On the statement. An electron ionises an atom and leaves two electrons with total energy E. Convergent close coupling replaces the target continuum by N square-integrable pseudostates φₙ. The amplitude Tₙ for exciting one of them gives a raw ionisation amplitude f = ⟨k|φₙ⟩Tₙ, where |k⟩ is the continuum state of the same energy. The general statement has three parts. As N grows, f tends to the true amplitude F for pseudostate energies below E/2 and to zero above. The true amplitude is the combination f(q,k) ± f(k,q) of the two assignments of the momenta q and k. At equal sharing in the singlet f = F/2, so the raw cross section is 1/4 of the true one. The combination rule and the singlet half-value are derived below for a lattice model, and the step near E/2 for a singlet point source in that model, under stated premises.

On the model. The target is a model metal atom in a sputtering plasma, with one active s electron outside an inert core, as in e–Na 3s ionisation. Both electrons are kept in s waves, with radial coordinates on sites j, l = 1, 2, … of spacing d. Energies are in units of t = ħ²/(2mₑd²), momenta in ħ/d and rates in t/ħ. The one-electron Hamiltonian is

(hu)(j) = 2u(j) − u(j+1) − u(j−1), with u(0) = 0.

Its continuum states ⟨j|k⟩ = √(2/π) sin kj, with 0 < k < π, are normalised to δ(k − k′). They have energy ε(k) = 2 − 2 cos k and velocity v(k) = 2 sin k. The collision is represented by a prescribed source S, from which the electrons leave without further interaction:

(E − h₁ − h₂)Ψ = S.  (1)

We take outgoing waves and 0 < E ≤ 4. Under exchange of j and l, both Ψ and S are multiplied by σ, which is +1 for the singlet and −1 for the triplet.

On "the true cross section". The true amplitude is the projection of the source on two continuum states with ε(q) + ε(k) = E:

F(q,k) = (2/π) Σⱼ Σₗ sin(qj) sin(kl) S(j,l).  (2)

The golden rule gives the rate W = 2π ∬ |F|² δ(E − ε(q) − ε(k)) dq dk. The two orderings of q and k contribute equally, so in terms of the lower energy ε = ε(k),

dW/dε = 4π|F|²/[v(q)v(k)], for 0 ≤ ε ≤ E/2.  (3)

A cross section is a rate divided by the incident flux, which cancels in every ratio below. The point source, S = 1 at j = l = 1 and zero elsewhere, is a singlet with F = (2/π) sin q sin k.

On "pseudostates act as a quadrature". Diagonalise h on the first N sites and write M = N + 1. The pseudostates are

φₙ(j) = √(2/M) sin kₙj, with kₙ = nπ/M and εₙ = ε(kₙ),

for j ≤ N, and they vanish beyond. The overlap with the continuum state of equal energy is ⟨kₙ|φₙ⟩ = √(M/π). Its square is the inverse of the node spacing π/M. Hence Σ|Tₙ|² = Σ(π/M)|f|² is a quadrature of ∫|f|² dk.

On what the close-coupling equations solve. The expansion

Ψ(j,l) = Σₙ [uₙ(j)φₙ(l) + σφₙ(j)uₙ(l)]

spans the functions of symmetry σ that vanish when both j and l exceed N. The close-coupling equations are therefore (1) imposed on an L-shaped set of sites: the square j, l ≤ N and two arms of width N. We take the source to lie inside the square. In the arm j > N the channels separate:

Ψ = Σₙ Aₙ exp(iqₙj) φₙ(l), with ε(qₙ) = E − εₙ.

A channel with εₙ > E is closed and has qₙ on the positive imaginary axis. The equation on the row j = M extends this form to the row j = N.

For one electron, a source s emits the wave −√(2π)⟨q|s⟩ exp(iqj)/v(q). Accordingly Tₙ is normalised by Aₙ = −√(2π)Tₙ/v(qₙ), and the raw amplitude is

f(qₙ,kₙ) = −√(M/2) v(qₙ)Aₙ/π.  (4)

The two arms together carry the rate

Wcc = 2 Σ v(qₙ)|Aₙ|² = Σ Δεₙ 4π|f|²/[v(qₙ)v(kₙ)],  (5)

summed over open channels, with Δεₙ = v(kₙ)π/M. The raw distribution in (5) has the same prefactor as (3), but it extends from 0 to E. With rₙ = f/F, the ratio of raw to true cross section at the same pair of momenta is |rₙ|². For the point source, (4) gives Aₙ = −rₙφₙ(1).

On the smallest case. Take N = 1 and the point source. The pseudostate is the first site, with ε₁ = 2, and the L is two chains joined at one corner. On one chain Ψ(j,1) = A exp(iqj), with E − 4 = −2 cos q. The corner has one neighbour on each chain, so its equation is

A[−2 cos q exp(iq) + 2 exp(2iq)] = 1.

The bracket equals exp(2iq) − 1, and therefore

r = −A = 1/[1 − exp(2iq)] = 1/2 + (i/2) cot q.

Equal sharing means q = k₁ = π/2, or E = 4. There r = 1/2 and |r|² = 1/4. A single pseudostate thus gives the half and the quarter. It gives no step, since the real part of r stays at 1/2 wherever the channel is open.

On why amplitudes are added. Take any N and any source in the square, and choose E = εₘ + εₙ, so that qₙ = kₘ and qₘ = kₙ. Multiply (1) by sin(kₘj) sin(kₙl) and sum over the square. This product solves the homogeneous equation and vanishes on j = M and on l = M. Summation by parts leaves two boundary terms:

(−1)^(m+1) sin kₘ Σₗ sin(kₙl)Ψ(M,l) + (−1)^(n+1) sin kₙ Σⱼ sin(kₘj)Ψ(j,M) = (π/2)F(kₘ,kₙ).

The first sum is (−1)^m √(M/2) Aₙ, and the second is (−1)^n σ√(M/2) Aₘ. With (4),

f(kₘ,kₙ) + σf(kₙ,kₘ) = F(kₘ,kₙ).  (6)

For the singlet with m = n the two terms are the same number. Hence f = F/2 at every N for which a pseudostate lies at E/2. For the triplet with m = n both sides vanish identically, so F = 0 and (6) places no condition on f.

On how the sum is divided. For m ≠ n, (6) leaves the separate terms open, so we solve the point-source problem. In the square write Ψ = Σ cₘₙφₘ(j)φₙ(l). Put bₙ = φₙ(N) = (−1)^(n+1)φₙ(1) and wₙ = Aₙ exp(iMqₙ). Equation (1) in the square and the matching on the row j = N read

(E − εₘ − εₙ)cₘₙ = φₘ(1)φₙ(1) − bₘwₙ − bₙwₘ,

Σₘ bₘcₘₙ = wₙ exp(−iqₙ).

Eliminate cₘₙ with two elements of the resolvent of the N-site chain,

Σₘ bₘ²/[ε(q) − εₘ] = −sin Nq/sin Mq,

Σₘ bₘφₘ(1)/[ε(q) − εₘ] = −sin q/sin Mq.

Since exp(−iq) − sin Nq/sin Mq = exp(−iMq) sin q/sin Mq, the result is N equations for the ratios rₙ:

rₙ + (−1)^n Σₘ Lₘ(qₙ) exp(iMqₘ) rₘ = 1,  (7)

Lₘ(q) = (−1)^m (2/M) sin²kₘ sin Mq/{sin q [ε(q) − εₘ]}.

Lₘ is a polynomial of degree N − 1 in ε(q), equal to 1 at q = kₘ and to 0 at the other nodes. The exchange term in (7) is thus a Lagrange interpolation of exp(iMq)r from the pseudostate momenta to the momentum of the other electron.

On why the edge lies at E/2. Let E < 4, define k₀ by ε(k₀) = E/2, and regard q as a function of k at fixed E. The phase Φ = M(k + q) has the slope

dΦ/dk = M[1 − v(k)/v(q)].

For E < 4 we have k + q < π, so the electron of lower energy is the slower one. Hence Φ has its maximum at k₀, where the velocities are equal. Define x, with the sign of k − k₀, by

Φ = 2Mk₀ − x².

Exchange of k and q sends x to −x, and near k₀ we have x = (k − k₀)√(M cot k₀).

Now let M → ∞ at fixed x. The premises are that rₙ tends to a smooth function r(x) and that the limit may be taken inside the sum in (7). Then Lₘ(q) becomes sin[M(q − kₘ)]/[M(q − kₘ)]. By the sampling theorem this kernel reproduces exp(iωk) for |ω| < M.

Put g(x) = exp(−ix²)r(x). The function being interpolated is exp(2iMk₀) exp(−iMk)g. The frequencies of g in k are of order √M, so the factor exp(−iMk) places them at the lower edge of the band. The positive-frequency part g₊ falls inside the band and is reproduced. The negative-frequency part g₋ falls outside. Since exp(−iMk) = exp(iMk) on the nodes, it is returned with the factor exp(iMq) in place of exp(−iMq). Equation (7) becomes

r(x) + exp(ix²)g₊(−x) + exp(4iMk₀) exp(−ix²)g₋(−x) = 1.  (8)

On the step in closed form. For 0 < k₀ < π/2 the factor exp(4iMk₀) has no limit, so a solution independent of M requires g₋ = 0. Then (8) says r(x) + r(−x) = 1, or g(x) + g(−x) = exp(−ix²). Here g(x) holds the positive frequencies and g(−x) the negative ones. Therefore g is the half ν > 0 of the Fourier integral

exp(−ix²) = [exp(−iπ/4)/(2√π)] ∫ exp(iν²/4 + iνx) dν.

Completing the square gives

r(x) = [exp(−iπ/4)/√π] ∫ₓ^∞ exp(is²) ds = (1/2) erfc[x exp(−iπ/4)].  (9)

This function equals 1/2 at x = 0. It tends to 1 as x → −∞ and to 0 as x → +∞, and its distance from either limit is asymptotically 1/(2√π|x|). One unit of x corresponds to the energy interval

Δ = v(k₀)/√(M cot k₀),

which shrinks to zero as M grows. On the energy scale, (9) therefore becomes a step from 1 to 0 with the value 1/2 at E/2.

On the numbers. Take an incident energy of 15 eV, an assumed binding energy of 5 eV and an assumed t = 5 eV, which means d = 0.873 Å. All the values that follow are the model's. The two electrons share 10 eV, so E = 2 in units of t and k₀ = π/3. For the point source, (3) gives

W = (8/π) ∫ sin q sin²k dk = 0.739,

with k running from 0 to π/3.

A pseudostate lies at E/2 when M is a multiple of 3. The smallest such basis is N = 2, with ε₁ = 1 and a closed channel at ε₂ = 3. Here L₁(q₁) = 1, L₂(q₁) = 0 and exp(3iq₁) = −1. The first row of (7) reads 2r₁ = 1, and (5) gives Wcc = √3/4 = 0.433.

For N = 26 the edge has Δ = 2.19 eV. The table compares the solution of (7) with the limit (9) in selected open channels.

n | εₙ (eV) | x | |rₙ|² from (7) | |r(x)|² from (9)
2 | 0.27 | -2.93 | 1.728 | 1.199
4 | 1.06 | -2.11 | 0.947 | 0.911
6 | 2.34 | -1.29 | 1.259 | 1.285
8 | 4.03 | -0.45 | 0.459 | 0.502
9 | 5.00 | 0 | 0.250 | 0.250
10 | 6.04 | 0.48 | 0.137 | 0.118
11 | 7.13 | 1.01 | 0.082 | 0.056
12 | 8.26 | 1.64 | 0.062 | 0.027

In channels 8 and 10, on either side of E/2, the complex amplitudes from (7) and (9) differ in modulus of their difference by 0.033 and 0.026. The next table gives the total rate and the share of it carried above E/2, with the channel at E/2 divided equally between the two sides.

N | Wcc/W | share above E/2
2 | 0.586 | 0.500
8 | 0.842 | 0.234
26 | 0.946 | 0.123

Along this sequence the total moves towards the true rate and the share above E/2 falls, while the equal-sharing ratio stays at 1/4.

The passage from (7) to the step (9) is shown in the figure, where the ratio |r|² of raw to true cross section is plotted against the pseudostate energy for a total energy of 10 eV and t = 5 eV. The points solve (7) for N = 26, and near E/2 they follow the curve (9) for the same N. For N = 107 the edge of (9) is half as wide and the oscillations about 1 on the low-energy side are faster, but both curves pass through 1/4 at E/2.

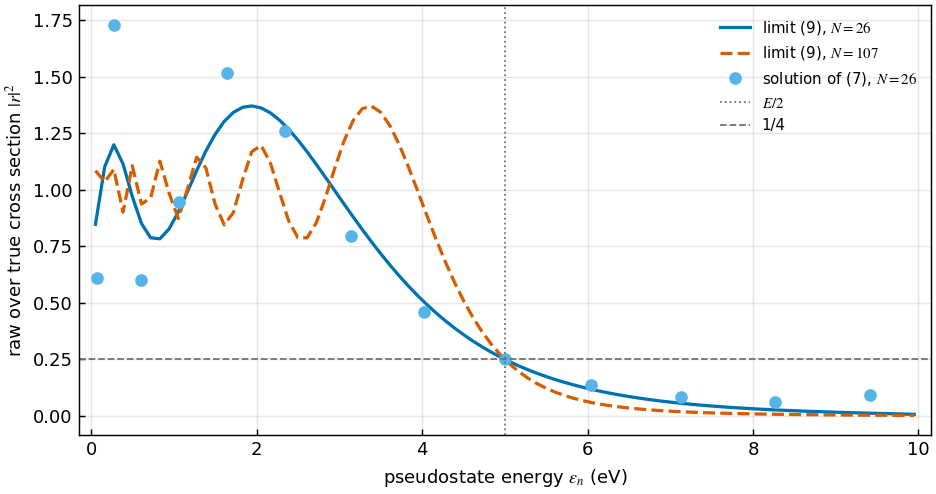

On the general statement, compared. The premises were s waves, pseudostates confined to N sites, a source inside the square and no interaction between the departing electrons. Under them the rule f(q,k) ± f(k,q) = F holds at finite N whenever both momenta are nodes, and the singlet half-value is its diagonal case. The step was obtained for the singlet point source with E < 4, in the limit of large N at fixed x and with the premises stated before (8). Its edge spans a number of channels of order √M.

Where the step has formed, one of the two terms in (6) vanishes, and adding their squared moduli gives the same result as adding the amplitudes first. At equal sharing in the singlet the terms are equal. One raw term then gives |F|²/4, the sum of the two squared moduli gives |F|²/2, and the coherent sum gives |F|². The factor 4 belongs to the single energy E/2: with the step inserted, the integral of the raw distribution from 0 to E already equals the integral of (3) from 0 to E/2.